## The single level spacing behind the Kopnin force

**Premises.** An isolated, unpinned vortex with circulation along $\hat z$ moves steadily at $\mathbf v_L$ in a superflow $\mathbf v_s$, the lattice being at rest. We work quasiclassically and to first order in velocities, with gap $\Delta$ obeying $k_BT\ll\Delta\ll E_F$ and a constant relaxation time $\tau\gg\hbar/\Delta$. Forces are per unit length. In-plane vectors also appear as complex numbers, $\mathbf v\times\hat z\to-iv$. The assumption examined is that all core states share one spacing $\hbar\omega_0$.

**The spacing varies.** Take a parabolic, isotropic band. A trajectory at polar angle $\chi$ has in-plane momentum $p=\hbar k_F\sin\chi$, in-plane coordinate $s$, impact parameter $b$ and angular momentum $L=-pb$. Model the order parameter as linear across the bound state, $\Delta(s+ib)/\xi$, with $\xi=\hbar v_F/\Delta$. The Andreev Hamiltonian

$$-i\hbar v_F\sin\chi\,\sigma_z\partial_s+\frac{\Delta}{\xi}(s\sigma_x-b\sigma_y)$$

has the bound state $(1,-i)\exp[-s^2/(2\xi^2\sin\chi)]$ with energy $\Delta b/\xi=-\omega_0L$. Hence

$$\omega_0=\frac{\omega_1}{\sin\chi},\qquad \hbar\omega_1=\frac{\Delta^2}{2E_F}.$$

**Each slice of the Fermi sphere responds separately.** In the vortex frame $H=-\omega_0L+\mathbf p\cdot(\mathbf v_s-\mathbf v_L)$, and the azimuth $\varphi$ of $\mathbf p$ is conjugate to $L$. The distribution obeys

$$\partial_LH\,\partial_\varphi f-\partial_\varphi H\,\partial_Lf=-\frac{f-f_{\rm eq}}{\tau},$$

where $f_{\rm eq}=f_0(H+\mathbf p\cdot\mathbf v_L)$ is the Fermi function in equilibrium with the lattice. Inserting $f=f_0(H+\mathbf p\cdot(\mathbf v_L+\mathbf q))$ gives

$$q=-\frac{ix\,v_L}{1+ix},\qquad x=\omega_0\tau.$$

A slice $dk_z$ holds the electron density $dn=(p/2\pi\hbar)^2dk_z$. Spin cancels particle-hole double counting, and $\int(f-f_{\rm eq})\,dL=-\mathbf p\cdot\mathbf q/\omega_0$, so the lattice exerts the force

$$d\mathbf F=-\frac{dk_z}{2\pi}\int\frac{d\varphi\,dL}{2\pi\hbar}\,\mathbf p\,\frac{f-f_{\rm eq}}{\tau}=\frac{\pi\hbar\,\mathbf q}{x}\,dn.$$

**Where the assumption enters.** Balancing the sum over slices against the Magnus force $\pi\hbar n(\mathbf v_s-\mathbf v_L)\times\hat z$ gives

$$\pi\hbar n\,\mathbf v_s\times\hat z=\eta\,\mathbf v_L+\alpha\,\mathbf v_L\times\hat z,\qquad \eta-i\alpha=\pi\hbar n\langle G\rangle,$$

with $G=x/(1+ix)$ and $\langle G\rangle=\frac34\int_0^\pi G\sin^3\chi\,d\chi$. The Hall angle, measured from $\mathbf v_s\times\hat z$ to $\mathbf v_L$, obeys $\tan\theta_H=\alpha/\eta$. A single spacing replaces $\langle G\rangle$ by $G(\bar x)$, where $\bar x=\langle x\rangle$, and yields Kopnin's result:

$$\eta=\frac{\pi\hbar n\,\bar x}{1+\bar x^2},\qquad \alpha=\frac{\pi\hbar n\,\bar x^2}{1+\bar x^2},\qquad \tan\theta_H=\bar x.$$

**The first correction.** Expand $G$ about $\bar x$. The linear term averages to zero, and $G''=-2i/(1+ix)^3$. To first order in the relative variance $\nu=\langle x^2\rangle/\bar x^2-1$,

$$\langle G\rangle\simeq G(\bar x)\left[1-\frac{i\nu\bar x}{(1+i\bar x)^2}\right],\qquad \tan\theta_H\simeq\bar x\left[1+\nu\,\frac{1-\bar x^2}{1+\bar x^2}\right].$$

At this order the spread raises the Hall angle for $\bar x<1$ and lowers it for $\bar x>1$. The full Magnus force survives as $\tau\to\infty$, because $G\to-i$ in every slice.

On the sphere $\langle1/\sin\chi\rangle=3\pi/8$ and $\langle1/\sin^2\chi\rangle=3/2$. Thus $\bar x=3\pi\omega_1\tau/8$ and $\nu=32/(3\pi^2)-1$, which equals 0.0808.

**Size for a model of V₃Si.** The cubic lattice constant is 4.7243 Å (compiled value, listed by Zeng 2023). Assume 2 electrons per cell, an effective mass of 5 electron masses, a gap of 3 meV and a relaxation time of 2 ps. A current pulse with a plateau of 500 ns lasts 2.5 × 10⁵ relaxation times, and we take the motion on it as steady.

Then $E_F$ is 0.519 eV, $\hbar\omega_1$ is 0.00868 meV, and the single-spacing value of $\tan\theta_H$ is 0.0311. The first correction raises it by 8.1%. Numerical integration of $\langle G\rangle$ gives 0.0335, a rise of 7.9%. The change lies mainly in the transverse coefficient: in this model $\alpha$ grows by 7.9%, while the drag $\eta$ falls by 0.039%.

The plot below shows the relative change $\tan\theta_H/\bar x-1$ against $\bar x$ for the spherical Fermi surface, from the full average $\langle G\rangle$ and from the first correction. For $\bar x\ll1$, where the V₃Si model lies, both approach $\nu$, a rise of 8.1%. The full result changes sign somewhat below $\bar x=1$ and levels off at a drop of 3.9%, about half of what the first correction predicts for $\bar x\gg1$.

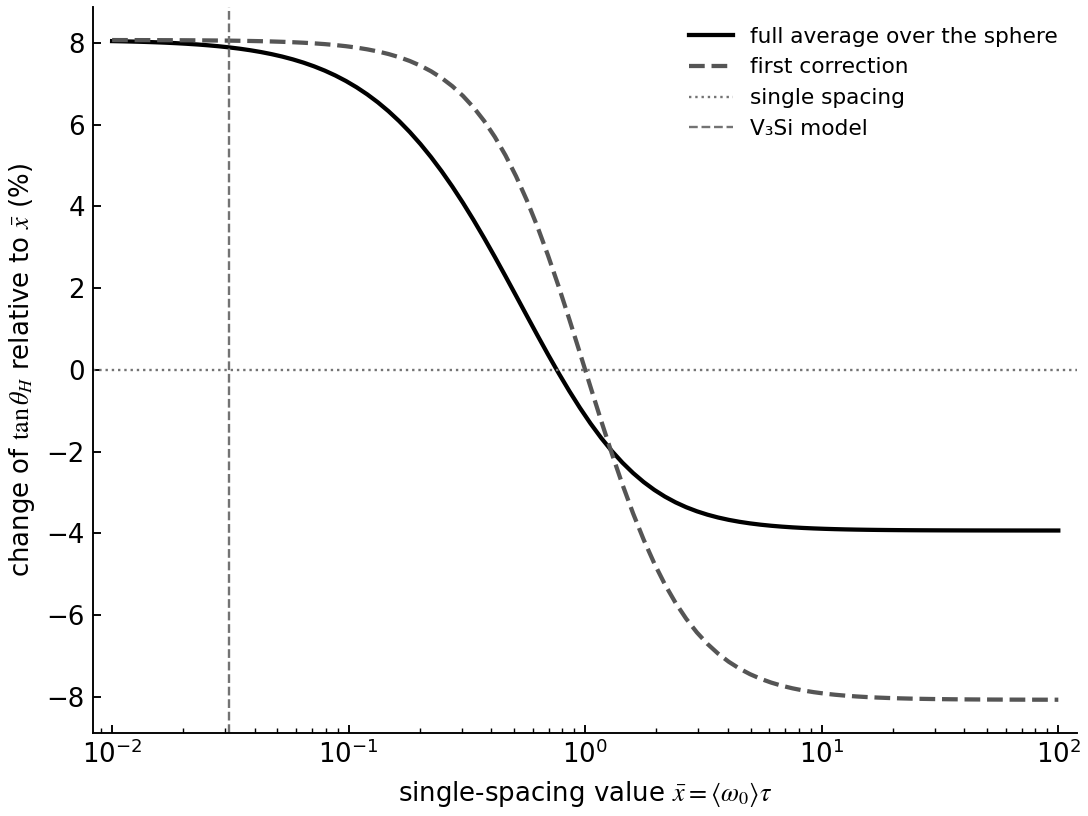

